HOOKE-CALOGERO MODEL MOLECULE: FULL SOLUTION AND BORN-OPPENHEIMER SOLUTION

1. Premises and conventions

I take three spinless particles on a line: an electron of mass m at x and two equal nuclei of mass M at X₁ and X₂. The motion is non-relativistic, and the potential energy is

V = (k/2)[(x − X₁)² + (x − X₂)²] + g/(X₁ − X₂)², with k > 0 and g > 0.

Two springs bind the electron to the nuclei, and an inverse-square term repels the nuclei from each other. I keep ħ in the formulas. Wave functions have to be bounded at X₁ = X₂ and normalisable in the internal coordinates. The free motion of the whole molecule is described by plane waves.

I want the energy levels of the full three-body Hamiltonian, and then the levels that the Born-Oppenheimer separation gives for the same Hamiltonian.

2. Coordinates

I use the nuclear midpoint S = (X₁ + X₂)/2, the nuclear separation R = X₁ − X₂ and the electron position y = x − S measured from the midpoint.

Potential. With X₁ = S + R/2 and X₂ = S − R/2,

(x − X₁)² + (x − X₂)² = (y − R/2)² + (y + R/2)² = 2y² + R²/2.

The cross terms cancel, so

V = k y² + k R²/4 + g/R².

Nuclear kinetic energy. At fixed x the chain rule gives ∂/∂X₁ = ½∂_S + ∂_R and ∂/∂X₂ = ½∂_S − ∂_R. The sum of their squares is ½∂_S² + 2∂_R², hence

T_N = −(ħ²/4M) ∂_S² − (ħ²/M) ∂_R² (x fixed).

The midpoint carries the mass 2M and the separation carries the reduced mass M/2.

Change from x to y. A shift of S at fixed x also changes y, so ∂_S at fixed x equals ∂_S − ∂_y at fixed y, while ∂_x = ∂_y. The full Hamiltonian becomes

H = −(ħ²/2m) ∂_y² − (ħ²/4M)(∂_S − ∂_y)² − (ħ²/M) ∂_R² + k y² + k R²/4 + g/R².

3. Removing the total momentum

S no longer appears in the potential. The operator −iħ∂_S at fixed y and R therefore commutes with H. It is the total momentum, because a change of S at fixed y and R moves all three particles together. I take its eigenvalue to be ħK and write Ψ = exp(iKS) f(y, R).

With p = −iħ∂_y, the part of the kinetic energy that contains y and S acts on f as

p²/2m + (ħK − p)²/4M.

I define the reduced mass μ by 1/μ = 1/m + 1/(2M), which means μ = 2Mm/(2M + m). Completing the square gives

p²/2μ − ħKp/2M + ħ²K²/4M = (p − ħκ)²/2μ + (ħ²K²/4M)(1 − μ/2M), where κ = μK/2M = mK/(2M + m).

Since 1 − μ/2M = 2M/(2M + m), the constant is ħ²K²/[2(2M + m)]. This is the kinetic energy of the total mass.

The shift ħκ goes away with f = exp(iκy) φ(y) F(R), because (p − ħκ) exp(iκy) φ = exp(iκy) pφ. What remains is a sum of one operator in y and one in R:

h_y = p²/2μ + k y²,
h_R = −(ħ²/M) ∂_R² + k R²/4 + g/R².

No term has been dropped on the way to these two equations.

4. The electron factor

The operator h_y is a harmonic oscillator. Setting k = ½μω² gives ω = √(2k/μ), with the levels

ħω(n + ½), n = 0, 1, 2, …

5. The nuclear factor

I solve h_R F = εF for R > 0 first. Let Ω = √(k/M) and R = bρ with b² = 2ħ/(MΩ). The three coefficients of the equation are then

ħ²/(Mb²) = ħΩ/2,
k b²/4 = ħΩ/2,
g/b² = (ħΩ/2)(Mg/ħ²).

I define λ as the larger root of λ(λ − 1) = Mg/ħ², so

λ = ½ + √(¼ + Mg/ħ²).

Because g > 0, λ > 1. Division by ħΩ/2 leaves

−F″ + [ρ² + λ(λ − 1)/ρ²] F = e F, e = 2ε/(ħΩ).

Near ρ = 0 the two independent solutions start as ρ^λ and ρ^(1−λ). The second is unbounded since λ > 1, so the boundary premise selects the first. I put

F = ρ^λ exp(−ρ²/2) u(ρ).

Differentiating twice and using the equation for F gives

u″ + 2(λ/ρ − ρ) u′ + (e − 2λ − 1) u = 0.

With z = ρ² and u(ρ) = w(z), the derivatives are u′ = 2ρ w′ and u″ = 4z w″ + 2w′. After division by 4,

z w″ + (λ + ½ − z) w′ + ν w = 0, ν = (e − 2λ − 1)/4.

This is Kummer's equation. Its solution regular at z = 0 is ₁F₁(−ν; λ + ½; z). Unless ν is a non-negative integer, this function grows as exp(z) times a power of z. F would then grow as exp(+ρ²/2) times a power of ρ and could not be normalised. Hence ν = v with v = 0, 1, 2, …, and w is the generalised Laguerre polynomial L_v^(λ−½)(z). From e = 4v + 2λ + 1 I get

ε_v = ħΩ(2v + λ + ½) = ħ√(k/M) [2v + 1 + √(¼ + Mg/ħ²)].

The side R < 0 has the same equation with |R| in place of R. Since F vanishes at R = 0, I can join the two sides with equal or opposite signs. Both the even and the odd combination have the energy ε_v, so exchange symmetry of the nuclei does not change the list of levels.

6. Result of the full problem

The oscillator functions form a complete set in y, and the Laguerre functions form a complete set on each half-line in R. Their products therefore give every level at a given K:

E(K, n, v) = ħ²K²/[2(2M + m)] + ħ√(2k/μ)(n + ½) + ħ√(k/M)[2v + 1 + √(¼ + Mg/ħ²)].

7. The Born-Oppenheimer calculation

Now I hold the nuclei fixed. The electron has its bare mass m and moves in k(x − S)², so its frequency is ω₀ = √(2k/m). Its functions φ_n(x − S) are real and normalised. The potential curves are

U_n(R) = ħω₀(n + ½) + kR²/4 + g/R².

They are parallel: n enters through a constant alone.

Next I let T_N act on a product φ_n(x − S) χ(S, R). At fixed x and S, φ_n does not depend on R, so the R derivatives act on χ alone. The S derivatives give

∂_S²(φ_n χ) = φ_n ∂_S²χ + 2(∂_Sφ_n)(∂_Sχ) + (∂_S²φ_n) χ.

By the Born-Oppenheimer separation I mean dropping the last two terms. The nuclear equation then has a plane wave exp(iKS) and the same h_R as before:

E_BO(K, n, v) = ħ²K²/4M + ħ√(2k/m)(n + ½) + ε_v.

Two masses have changed. In the electronic term μ has become m, and in the translational term 2M + m has become 2M. For a molecule at rest (K = 0) the replacement μ → m is the whole difference in energy. The nuclear factor F_v(R) and its energy ε_v are the same in both calculations.

8. Equilibrium separation and vibration

The minimum of every curve U_n follows from kR/2 − 2g/R³ = 0:

R_e = (4g/k)^(1/4).

With R_e² = 2√(g/k), each of the two R-dependent terms equals ½√(gk) there, so their sum is √(gk). The curvature is

U″(R_e) = k/2 + 6g/R_e⁴ = k/2 + 3k/2 = 2k.

For the reduced mass M/2 the small-oscillation frequency is √(2k/(M/2)) = 2√(k/M). This equals the level spacing 2ħΩ found in section 5, divided by ħ. Since ħΩ√(Mg)/ħ = √(gk), I can also write

ε_v = 2ħΩ(v + ½) + √(gk + ħ²Ω²/4).

The harmonic estimate is √(gk) + 2ħΩ(v + ½). The full levels lie above it by the same amount for every v:

δ = √(gk + ħ²Ω²/4) − √(gk).

9. Where the missing energy sits

I set K = 0 and η = m/(2M). From 1/μ = (1 + η)/m,

ω = ω₀ s, s = √(1 + η).

The Born-Oppenheimer error is therefore

E − E_BO = ħω₀(n + ½)(s − 1) > 0.

At K = 0 the neglected operator is p²/4M, the recoil of the nuclear midpoint against the electron. With ladder operators, p = i√(mħω₀/2)(a† − a), and so

p² = (mħω₀/2)(2a†a + 1 − a†a† − aa).

Its diagonal element gives the diagonal correction

⟨φ_n|p²|φ_n⟩/4M = ħω₀(n + ½) η/2.

The first-derivative term contributes nothing to the diagonal, because ⟨φ_n|∂_Sφ_n⟩ = 0 for a real normalised function. Adding the diagonal correction to E_BO gives the adiabatic energy E_ad, with the electronic part ħω₀(n + ½)(1 + η/2). Since s² = 1 + η,

1 + η/2 − s = (s − 1)²/2,

and therefore

E_ad − E = ħω₀(n + ½)(s − 1)²/2 > 0.

So for every n and v at K = 0 the order is E_BO < E < E_ad.

The rest comes from the elements of p²/4M that connect level n with the second level above it and the second level below it. In units of ħω₀ they are −(η/4)√((n + 1)(n + 2)) and −(η/4)√(n(n − 1)). These unperturbed levels lie at distances 2ħω₀ above and below level n, so second-order perturbation theory gives

−(η²/32)[(n + 1)(n + 2) − n(n − 1)] = −(η²/8)(n + ½).

This is the η² term of (n + ½)√(1 + η). The diagonal correction thus supplies the first order in η, and the coupling between electronic states supplies the second.

The size of the energy error, in units of ħω₀, is plotted against η for the Born-Oppenheimer and the adiabatic energies, with n = 0 and K = 0 held fixed. At small η the Born-Oppenheimer error grows in proportion to η and the adiabatic error in proportion to η². The adiabatic error is the smaller one over the whole range shown, and its advantage increases as the nuclei become heavier.

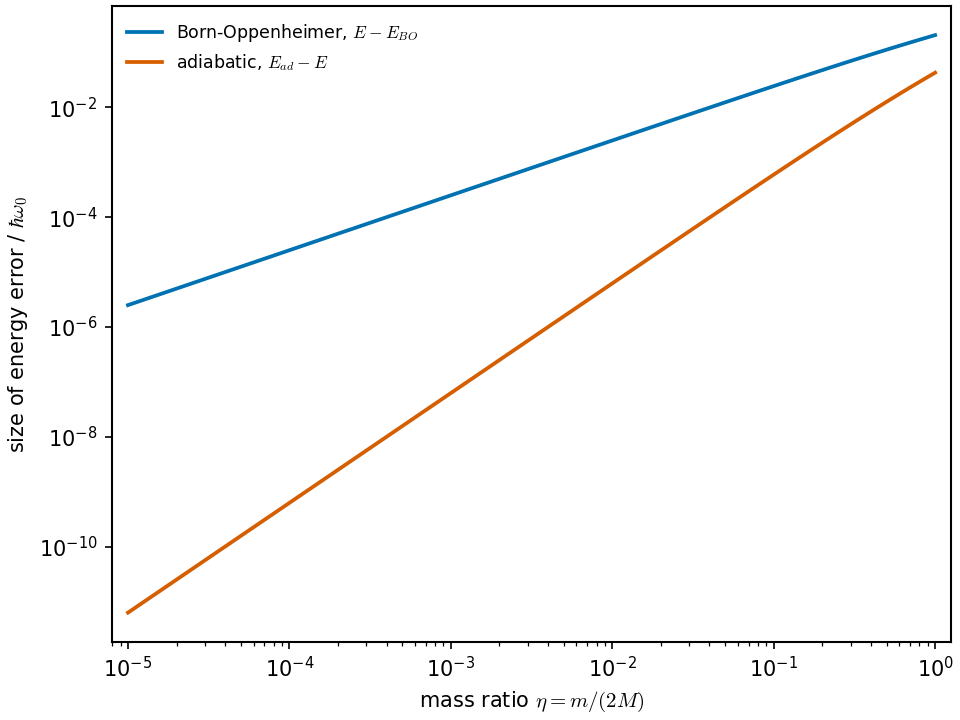

The wave function changes too. For n = 0 and K = 0 the two electron functions are Gaussians exp(−αy²/2) and exp(−βy²/2), with α = √(2km)/ħ and β = √(2kμ)/ħ = α/s. After normalisation their squared overlap is

O² = 2√(αβ)/(α + β) = 2√s/(1 + s), so 1 − O² = (√s − 1)²/(1 + s).

The nuclear factors are identical, so this is also the squared overlap of the complete internal states.

10. Numerical illustration: a model of the Li₂⁺ kind

I represent Li₂⁺ by one valence electron and two Li⁺ cores, each core being a point particle. The atomic mass is given as 7.016 amu. I subtract one electron mass for the core and leave out the mass equivalent of the ionisation energy.

The two parameters k and g are fitted to two assumed round values: an equilibrium separation R_e = 3 Å and a vibrational quantum 2ħΩ = 30 meV. The numbers below belong to this model.

Fit. From Ω = √(k/M) and R_e⁴ = 4g/k,

k = MΩ² = 0.378 eV/Å²,
g = kR_e⁴/4 = 7.65 eV Å².

The exponent of the nuclear function is λ = 114, and the sum of the R-dependent terms at the minimum is √(gk) = 1.70 eV.

Electron. The mass ratio is η = m/(2M) = 3.91 × 10⁻⁵. The Born-Oppenheimer quantum is ħω₀ = 2.40 eV. The full quantum ħω is larger by 0.0469 meV.

Ground level, K = 0, n = v = 0, with the energy zero of V as defined in section 1:

Born-Oppenheimer: E_BO = 2.9137241 eV
Full solution: E = 2.9137476 eV
Difference: E − E_BO = 0.0234 meV
Adiabatic excess: E_ad − E = 2.29 × 10⁻¹⁰ eV

The difference E − E_BO is 7.82 × 10⁻⁴ of the vibrational quantum. The diagonal correction leaves an error smaller in size than the one it removes, by the factor 9.77 × 10⁻⁶. The anharmonic shift of section 8 is δ = 0.0166 meV, and it is present in both calculations. The squared overlap of the two ground states falls short of 1 by 4.78 × 10⁻¹¹.

For this model at rest, the separation therefore changes the ground energy by 0.0234 meV, all of it from replacing μ by m in the electronic frequency.